# The nonretarded atom–surface coefficient $C_3$ at a dispersive surface

A ground-state atom at a distance $z$ from a plane solid is attracted with the potential $U=-C_3/z^3$ when the two interact through the instantaneous Coulomb force. The coefficient $C_3$ is an integral, over imaginary frequency, of the atomic polarisability times the image strength of the surface. When the atom and the solid each have a single resonance, the integral has a closed form.

## Premises and conventions

SI units are used. Fields vary in time as $e^{-i\omega t}$, so an imaginary frequency $\omega=i\xi$ with $\xi>0$ describes a field that grows as $e^{\xi t}$. The polarisability $\alpha$ is defined by $\mathbf p=\alpha\mathbf E$, which makes $\alpha/4\pi\varepsilon_0$ a volume. The permittivity $\varepsilon$ is relative to the vacuum. Cartesian components carry the indexes $1,2,3$. The results hold under five premises.

**P1. Geometry.** A homogeneous, isotropic, nonmagnetic medium fills the half-space $x_3<0$, and $x_3>0$ is vacuum. The atom is held at $\mathbf r_A=(0,0,z)$ with $z>0$. Its charges do not overlap those of the medium, and it couples to the medium as a point dipole with the operator $\hat{\mathbf p}$.

**P2. Medium.** The response is linear and local, $\mathbf D=\varepsilon_0\varepsilon(\omega)\mathbf E$, up to a sharp boundary at $x_3=0$. The medium may absorb at real frequencies. On the imaginary axis $\varepsilon(i\xi)$ is real and not less than 1.

**P3. No retardation.** The limit $\omega z/c\to0$ is taken for the excitation frequencies $\omega$ of the atom and the medium, so the fields are electrostatic. The Hamiltonian is

$$
\hat H=\hat H_A+\hat H_M+\hat V,\qquad \hat V=-\hat{\mathbf p}\cdot\hat{\mathbf E}, \tag{1}
$$

where $\hat{\mathbf E}$ is the operator of the field that the charges of the medium produce at $\mathbf r_A$. The term $\hat H_A$ describes the free atom. The term $\hat H_M$ contains all interactions within the medium, and its linear response is the one described by $\varepsilon$.

**P4. States.** The temperature is zero. The atomic Hamiltonian is invariant under rotations, and its ground state is nondegenerate and spherically symmetric; spin is left out. The medium has a nondegenerate ground state in which the mean of $\hat{\mathbf E}$ vanishes.

**P5. Order.** The potential $U(z)$ is the shift of the ground-state energy to second order in $\hat V$.

## Statement

**General formula.** Under P1–P5,

$$
U(z)=-\frac{C_3}{z^3},\qquad 
C_3=\frac{\hbar}{16\pi^2\varepsilon_0}\int_0^\infty d\xi\;\alpha(i\xi)\,\beta(i\xi), \tag{2}
$$

where the image strength of the surface is

$$
\beta(i\xi)=\frac{\varepsilon(i\xi)-1}{\varepsilon(i\xi)+1}. \tag{3}
$$

**Single-oscillator formula.** Let the atom have one resonance $\omega_0$ and the static polarisability $\alpha_0$. Let the medium have one lossless resonance $\omega_T$, with a strength set by the plasma frequency $\omega_p$:

$$
\alpha(\omega)=\frac{\alpha_0\,\omega_0^2}{\omega_0^2-\omega^2},\qquad 
\varepsilon(\omega)=1+\frac{\omega_p^2}{\omega_T^2-\omega^2}. \tag{4}
$$

Then

$$
C_3=\frac{\hbar\alpha_0\,\beta_0}{32\pi\varepsilon_0}\,\frac{\omega_0\,\omega_s}{\omega_0+\omega_s}, \tag{5}
$$

with the surface-mode frequency $\omega_s$ and the static image strength $\beta_0$ given by

$$
\omega_s^2=\omega_T^2+\frac{\omega_p^2}{2},\qquad \beta_0=\frac{\omega_p^2}{2\omega_s^2}. \tag{6}
$$

**Lossless Drude metal.** For $\omega_T=0$ one has $\beta_0=1$, and

$$
C_3=\frac{\hbar\alpha_0}{32\pi\varepsilon_0}\,\frac{\omega_0\,\omega_s}{\omega_0+\omega_s},\qquad \omega_s=\frac{\omega_p}{\sqrt2}. \tag{7}
$$

## Proof

The second-order energy is a sum over the excited states of the atom and of the medium. Steps 1 and 2 express the response functions of the two systems through the same states, and Step 3 finds the response of the medium from electrostatics. Steps 4 and 5 rewrite the energy in terms of these functions. Step 6 evaluates the integral for the oscillator model.

### Step 1. Response at imaginary frequency

Take a system with the ground state $|0\rangle$, whose energy is chosen as zero, and excited states $|n\rangle$ of energy $\hbar\omega_n>0$. Let $\hat B$ be a Hermitian operator with $\langle0|\hat B|0\rangle=0$, and write $B_{n0}=\langle n|\hat B|0\rangle$. Apply the perturbation $-\hat Bf(t)$ with a real force $f(t)=f_0e^{\xi t}$, which vanishes in the remote past.

To first order in $f_0$ the state is $|0\rangle+\sum_n c_n(t)e^{-i\omega_nt}|n\rangle$, and the Schrödinger equation gives

$$
i\hbar\,\dot c_n=-B_{n0}\,f_0\,e^{(\xi+i\omega_n)t}.
$$

The solution that vanishes as $t\to-\infty$ is

$$
c_n(t)=\frac{B_{n0}\,f_0\,e^{(\xi+i\omega_n)t}}{\hbar\,(\omega_n-i\xi)}.
$$

The mean of $\hat B$ is then, to the same order,

$$
\langle\hat B\rangle=\frac{f(t)}{\hbar}\sum_n|B_{n0}|^2\left(\frac1{\omega_n-i\xi}+\frac1{\omega_n+i\xi}\right).
$$

Adding the two fractions gives $\langle\hat B\rangle=\chi(i\xi)f(t)$ with

$$
\chi(i\xi)=\frac2\hbar\sum_n\frac{\omega_n\,|B_{n0}|^2}{\omega_n^2+\xi^2}. \tag{8}
$$

For a continuous spectrum the sum stands for an integral. Every term is non-negative and does not increase with $\xi$, so $\chi(i\xi)$ has both properties as well.

### Step 2. The two response functions

For the atom, take $\hat B=\hat p_j$ and let $f$ be the component $j$ of an applied electric field. The mean dipole in the ground state is a vector invariant under rotations, by P4, and hence zero. Equation (8) therefore applies and gives the polarisability,

$$
\alpha(i\xi)=\frac2\hbar\sum_n\frac{\omega_n\,|p_{j,n0}|^2}{\omega_n^2+\xi^2}. \tag{9}
$$

The projector on any one energy level of the atom commutes with rotations. The tensor

$$
T_{ij}=\sum_{n\in\text{level}}\langle0|\hat p_i|n\rangle\langle n|\hat p_j|0\rangle \tag{10}
$$

is thus invariant under rotations, and so it is a multiple of $\delta_{ij}$. In particular, (9) has the same value for $j=1,2,3$.

For the medium, replace the atom by a classical dipole $p_j(t)$ along the axis $j$. By (1) the perturbation is $-\hat E_j\,p_j(t)$, so now $\hat B=\hat E_j$ and $f=p_j$. The medium answers with a mean field $\langle\hat E_j\rangle=G_j(i\xi)\,p_j$ at the position of the dipole. If its excited states $|m\rangle$ have the energies $\hbar\Omega_m$, equation (8) gives

$$
G_j(i\xi)=\frac2\hbar\sum_m\frac{\Omega_m\,|E_{j,m0}|^2}{\Omega_m^2+\xi^2}. \tag{11}
$$

By P2 and P3 the same mean field follows from macroscopic electrostatics with the permittivity $\varepsilon(i\xi)$. This fixes the sum (11) without a knowledge of the individual states.

### Step 3. The reaction field from electrostatics

Consider first a point charge $q$ at $\mathbf r_A$, as one constituent of a dipole that grows as $e^{\xi t}$. Let $R$ be the distance of a field point from $\mathbf r_A$, and $R'$ its distance from the mirror point $(0,0,-z)$. Try the potentials

$$
\phi=\frac{q}{4\pi\varepsilon_0}\left(\frac1R-\frac{\beta}{R'}\right)\quad(x_3>0),\qquad 
\phi=\frac{q}{4\pi\varepsilon_0}\,\frac{\tau}{R}\quad(x_3<0),
$$

with constants $\beta$ and $\tau$. They satisfy Poisson's equation in each half-space and vanish at infinity.

On the plane $x_3=0$ the two distances are equal, while $\partial_3(1/R)=z/R^3$ and $\partial_3(1/R')=-z/R^3$. Continuity of the potential and of the normal component of $\mathbf D$ therefore requires

$$
1-\beta=\tau,\qquad 1+\beta=\varepsilon\,\tau .
$$

The solution is $\tau=2/(\varepsilon+1)$ and $\beta=(\varepsilon-1)/(\varepsilon+1)$, which is (3). By the uniqueness theorem of electrostatics, valid here because $\varepsilon(i\xi)>0$, this is the potential of the problem. In the vacuum the medium acts as an image charge $-\beta q$ at the mirror point.

A dipole is a pair of opposite charges. Its image has the third component of their separation reversed by the reflection, and both charges multiplied by $-\beta$. The image of $\mathbf p$ is thus

$$
\mathbf p'=\beta\,(-p_1,\,-p_2,\,p_3).
$$

It lies at the distance $2z$ from the atom. With $\mathbf e_3$ the unit normal, its field at $\mathbf r_A$ is

$$
\mathbf E=\frac{3(\mathbf p'\cdot\mathbf e_3)\,\mathbf e_3-\mathbf p'}{4\pi\varepsilon_0(2z)^3}
=\frac{\beta}{32\pi\varepsilon_0z^3}\,(p_1,\,p_2,\,2p_3).
$$

Reading off the coefficients gives

$$
G_1=G_2=\frac{\beta(i\xi)}{32\pi\varepsilon_0z^3},\qquad G_3=2G_1,\qquad 
\sum_jG_j=\frac{\beta(i\xi)}{8\pi\varepsilon_0z^3}. \tag{12}
$$

### Step 4. The second-order energy

The unperturbed states are products $|n\rangle|m\rangle$ of a state of the atom and a state of the medium. The matrix element of $\hat V$ between such a product and the ground state is $-\sum_jp_{j,n0}E_{j,m0}$. Both $\hat{\mathbf p}$ and $\hat{\mathbf E}$ have zero mean in their ground states. Hence the first-order shift vanishes, and so does every matrix element in which either partner stays unexcited. Second-order perturbation theory gives

$$
U=-\sum_{n,m}\frac{\left|\sum_jp_{j,n0}\,E_{j,m0}\right|^2}{\hbar\,(\omega_n+\Omega_m)},
$$

where $n$ and $m$ both run over excited states.

Expand the square and sum over the states $n$ of one atomic level, for which the denominator is the same. The numerator becomes $\sum_{i,j}T_{ij}E_{i,m0}^*E_{j,m0}$, with the tensor (10). Since $T_{ij}$ is diagonal, the terms with $i\ne j$ drop out:

$$
U=-\frac1\hbar\sum_j\sum_{n,m}\frac{|p_{j,n0}|^2\,|E_{j,m0}|^2}{\omega_n+\Omega_m}. \tag{13}
$$

### Step 5. Separating the denominator

For positive $a$ and $b$,

$$
\int_0^\infty\frac{ab\;d\xi}{(a^2+\xi^2)(b^2+\xi^2)}=\frac{\pi}{2\,(a+b)}. \tag{14}
$$

To prove this for $a\ne b$, use the partial fractions

$$
\frac1{(a^2+\xi^2)(b^2+\xi^2)}=\frac1{b^2-a^2}\left(\frac1{a^2+\xi^2}-\frac1{b^2+\xi^2}\right)
$$

and the elementary integral $\int_0^\infty d\xi/(a^2+\xi^2)=\pi/2a$. The left side of (14) becomes

$$
\frac{ab}{b^2-a^2}\cdot\frac\pi2\left(\frac1a-\frac1b\right)=\frac\pi2\,\frac{b-a}{b^2-a^2}=\frac{\pi}{2\,(a+b)}.
$$

The case $a=b$ follows by continuity.

Insert (14) into (13) with $a=\omega_n$ and $b=\Omega_m$. All terms are non-negative, so by Tonelli's theorem the sums and the integral may be interchanged. The double sum then separates:

$$
U=-\frac{2}{\pi\hbar}\sum_j\int_0^\infty d\xi
\left[\sum_n\frac{\omega_n|p_{j,n0}|^2}{\omega_n^2+\xi^2}\right]
\left[\sum_m\frac{\Omega_m|E_{j,m0}|^2}{\Omega_m^2+\xi^2}\right].
$$

By (9) and (11) the two brackets are $\hbar\alpha/2$ and $\hbar G_j/2$. Therefore

$$
U=-\frac{\hbar}{2\pi}\int_0^\infty d\xi\;\alpha(i\xi)\sum_jG_j(i\xi). \tag{15}
$$

Substituting the sum from (12) gives the prefactor $\hbar/(16\pi^2\varepsilon_0z^3)$, and this proves (2).

### Step 6. One oscillator on each side

On the imaginary axis the functions (4) are

$$
\alpha(i\xi)=\frac{\alpha_0\,\omega_0^2}{\omega_0^2+\xi^2},\qquad 
\varepsilon(i\xi)=1+\frac{\omega_p^2}{\omega_T^2+\xi^2}.
$$

With the definitions (6), the image strength is

$$
\beta(i\xi)=\frac{\omega_p^2}{2\omega_T^2+\omega_p^2+2\xi^2}=\frac{\beta_0\,\omega_s^2}{\omega_s^2+\xi^2}. \tag{16}
$$

The surface thus responds as a single oscillator of frequency $\omega_s$. This is the frequency of a free surface mode. Indeed, a potential proportional to $e^{ikx_1-k|x_3|}$ with $k>0$ solves Laplace's equation on both sides and is continuous at the boundary. Its normal displacement is continuous if $\varepsilon(\omega)=-1$, and by (4) this condition gives $\omega^2=\omega_T^2+\omega_p^2/2=\omega_s^2$.

The integral in (2) is now of the form (14), with $a=\omega_0$ and $b=\omega_s$:

$$
\int_0^\infty\alpha\,\beta\;d\xi=\alpha_0\beta_0\,\omega_0\omega_s\cdot\frac{\pi}{2\,(\omega_0+\omega_s)}.
$$

Multiplying by $\hbar/16\pi^2\varepsilon_0$ gives (5). Setting $\omega_T=0$ in (6) gives $\omega_s=\omega_p/\sqrt2$ and $\beta_0=1$, which proves (7).

For an insulator, with $\omega_T>0$, the static permittivity is $\varepsilon_{\rm st}=1+\omega_p^2/\omega_T^2$. Eliminating $\omega_p$ turns (6) into

$$
\omega_s=\omega_T\sqrt{\frac{\varepsilon_{\rm st}+1}{2}},\qquad 
\beta_0=\frac{\varepsilon_{\rm st}-1}{\varepsilon_{\rm st}+1}. \tag{17}
$$

## Consequences

### Sign and upper bound

By P2 the image strength lies between 0 and 1, and by (9) the polarisability is positive. Unless $\beta$ vanishes identically, $C_3$ is therefore positive, and the force $-dU/dz=-3C_3/z^4$ points towards the surface.

An ideal reflector is defined by $\beta=1$ at all frequencies. Integrating (9) term by term and using the completeness of the atomic states gives

$$
\int_0^\infty\alpha(i\xi)\,d\xi=\frac\pi\hbar\sum_n|p_{j,n0}|^2=\frac{\pi}{3\hbar}\langle\hat{\mathbf p}^2\rangle ,
$$

with the mean taken in the ground state. The coefficient of the ideal reflector is thus

$$
C_3^{\rm id}=\frac{\langle\hat{\mathbf p}^2\rangle}{48\pi\varepsilon_0}. \tag{18}
$$

Equations (11) and (12) show that $\beta(i\xi)$ does not increase with $\xi$. Replacing it in (2) by its limit $\beta(0)$ at $\xi\to0$ gives the bound $C_3\le\beta(0)\,C_3^{\rm id}$.

For the one-oscillator atom the integral of $\alpha(i\xi)$ is $\pi\alpha_0\omega_0/2$, so that

$$
C_3^{\rm id}=\frac{\hbar\alpha_0\omega_0}{32\pi\varepsilon_0},\qquad 
\frac{C_3}{C_3^{\rm id}}=\beta_0\cdot\frac{\omega_s}{\omega_0+\omega_s}. \tag{19}
$$

The first factor of the ratio is the static image strength, and the second is the reduction by dispersion.

### Fast and slow surfaces

For $\omega_s/\omega_0\to\infty$ the dispersion factor in (19) tends to 1, and $C_3$ reaches the bound $\beta_0C_3^{\rm id}$. The energy is then fixed by the mean square dipole of the atom and its static image.

In the opposite limit $\omega_s/\omega_0\to0$, the frequency factor in (5) becomes $\omega_s$. Integrating (11) term by term, and using (12) and (16), gives the mean square field of the medium in its ground state:

$$
\langle\hat{\mathbf E}^2\rangle=\frac\hbar\pi\int_0^\infty\sum_jG_j\,d\xi=\frac{\hbar\beta_0\omega_s}{16\pi\varepsilon_0z^3}.
$$

Comparison with (5) shows that in this limit $U=-\tfrac12\alpha_0\langle\hat{\mathbf E}^2\rangle$. This is the static Stark shift of the atom in the fluctuating field of the surface.

### Damping of the medium

Give the oscillator of the medium a damping rate $\gamma>0$, so that the denominator of $\varepsilon$ in (4) becomes $\omega_T^2-\omega^2-i\gamma\omega$. The algebra that led to (16) now gives

$$
\beta_\gamma(i\xi)=\frac{\beta_0\,\omega_s^2}{\omega_s^2+\gamma\xi+\xi^2}. \tag{20}
$$

The ratio of (16) to (20) is $1+\gamma\xi/(\omega_s^2+\xi^2)$. Since $\omega_s^2+\xi^2\ge2\omega_s\xi$, it lies between 1 and $1+\gamma/2\omega_s$. The weight $\alpha(i\xi)$ in (2) is positive, so the damped coefficient $C_3^\gamma$ obeys

$$
\frac{1}{1+\gamma/2\omega_s}\le\frac{C_3^\gamma}{C_3}\le1, \tag{21}
$$

where $C_3$ is the lossless value (5).

### The next order for harmonic oscillators

Premise P5 can be dropped if the atom and the surface are themselves harmonic oscillators. For each axis $j$, represent the atom by a coordinate $Q_A$ and the surface by a coordinate $Q_M$, both of unit mass, and set

$$
p_j=\sqrt{\alpha_0}\;\omega_0\,Q_A,\qquad E_j=\sqrt{G_j(0)}\;\omega_s\,Q_M .
$$

Driven separately, these oscillators have the responses $\alpha(i\xi)$ and $G_j(i\xi)$ of Step 6. With the momenta $P_A$ and $P_M$, the Hamiltonian (1) for one axis is

$$
H_j=\tfrac12\left(P_A^2+\omega_0^2Q_A^2\right)+\tfrac12\left(P_M^2+\omega_s^2Q_M^2\right)-\sqrt{g_j}\;\omega_0\omega_s\,Q_AQ_M ,
$$

where $g_j=\alpha_0G_j(0)$. By (12),

$$
g_1=g_2=g,\qquad g_3=2g,\qquad g=\frac{\alpha_0\beta_0}{32\pi\varepsilon_0z^3}. \tag{22}
$$

The squared normal frequencies $\omega_\pm^2$ are the eigenvalues of the matrix of force constants. Their sum is its trace, $\omega_0^2+\omega_s^2$, and their product is its determinant, $\omega_0^2\omega_s^2(1-g_j)$. For $2g<1$ all the frequencies are real, and

$$
(\omega_++\omega_-)^2=\omega_0^2+\omega_s^2+2\omega_0\omega_s\sqrt{1-g_j}\,.
$$

The change of the zero-point energy, summed over the three axes, is

$$
U_{\rm h}=\frac\hbar2\sum_j\left[\sqrt{\omega_0^2+\omega_s^2+2\omega_0\omega_s\sqrt{1-g_j}}-\omega_0-\omega_s\right]. \tag{23}
$$

Write $S=\omega_0+\omega_s$ and $W=\omega_0\omega_s/S$. Expanded in $g_j$, the bracket is

$$
-\frac W2\,g_j-\frac W8\left(1+\frac WS\right)g_j^2+O(g_j^3).
$$

Now $\sum_jg_j=4g$ and $\sum_jg_j^2=6g^2$, and by (5) and (22) $\hbar Wg=C_3/z^3$. Hence

$$
U_{\rm h}=-\frac{C_3}{z^3}\left[1+\frac38\left(1+\frac WS\right)g+O(g^2)\right]. \tag{24}
$$

The leading term reproduces (5) from the zero-point energy of the normal modes. The second term is the relative correction to P5 in the harmonic model.

## Numerical illustration

Take a model alkali atom in front of a model oxide glass, a system of the same kind as rubidium on fused silica. Both are described by (4), and the single oscillator of the oxide stands for its electronic polarisation. The parameters are assumed round values, so the results belong to the model and not to the real atom or glass.

- The atom has the assumed polarisability volume $\alpha_0/4\pi\varepsilon_0$ = 0.05 nm³ and the assumed resonance energy $\hbar\omega_0$ = 1.6 eV.
- The oxide has the assumed static permittivity $\varepsilon_{\rm st}$ = 2 and the assumed resonance energy $\hbar\omega_T$ = 12 eV.

Equations (17), (19) and (5) give the following values.

| Quantity | Value |
|---|---|
| Surface-mode energy $\hbar\omega_s$ | 14.7 eV |
| Static image strength $\beta_0$ | 0.333 |
| Dispersion factor $\omega_s/(\omega_0+\omega_s)$ | 0.902 |
| Ideal reflector, $C_3^{\rm id}$ | 10 meV nm³ |
| Static bound, $\beta_0C_3^{\rm id}$ | 3.33 meV nm³ |
| Coefficient $C_3$ | 3.01 meV nm³ |
| The same as a frequency, $C_3/h$ | 727 GHz nm³ |

Numerical integration of the general formula (2) gives 3.0061 meV nm³, in agreement with 3.0061 meV nm³ from the closed form (5). The coefficient is 0.301 times that of the ideal reflector. The static image strength accounts for more of this reduction than dispersion does, since $\beta_0$ is the smaller of the two factors in (19).

The frequency ratio $\omega_s/\omega_0$ is varied in the figure, which shows $C_3/C_3^{\rm id}$ from (19) at the fixed static image strength $\beta_0$ = 0.333. The curve follows the slow-surface line $\beta_0\omega_s/\omega_0$ at small ratios, bends over near $\omega_s=\omega_0$ and approaches the static bound $\beta_0$ from below. The model oxide, with $\omega_s/\omega_0$ = 9.19, lies on the fast side, where $C_3$ is already close to this bound.

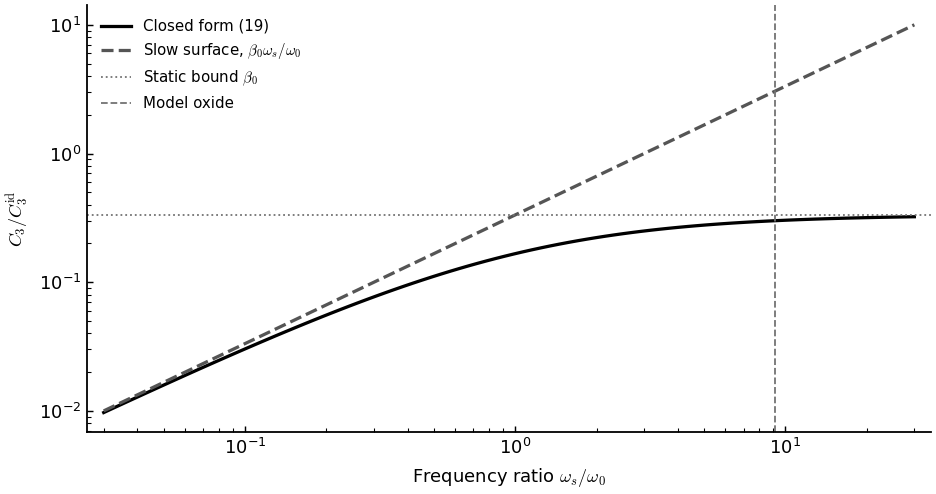

With an assumed damping $\hbar\gamma$ = 2 eV, integration of (2) with the image strength (20) gives $C_3^\gamma/C_3$ = 0.982. This lies between the lower bound 0.936 of (21) and 1.

Finally, place the atom at $z$ = 1 nm above the lossless oxide. The ratios that P3 sets to zero are $\omega_0z/c$ = 0.0081 and $\omega_sz/c$ = 0.074. The coupling parameter (22) is $g$ = 0.00208, and the second term in the bracket of (24) is 8.5 × 10⁻⁴, below one part in a thousand. At this distance the model atom is bound by $-U$ = 3.01 meV and is drawn towards the surface with a force $3C_3/z^4$ = 1.44 × 10⁻¹² N.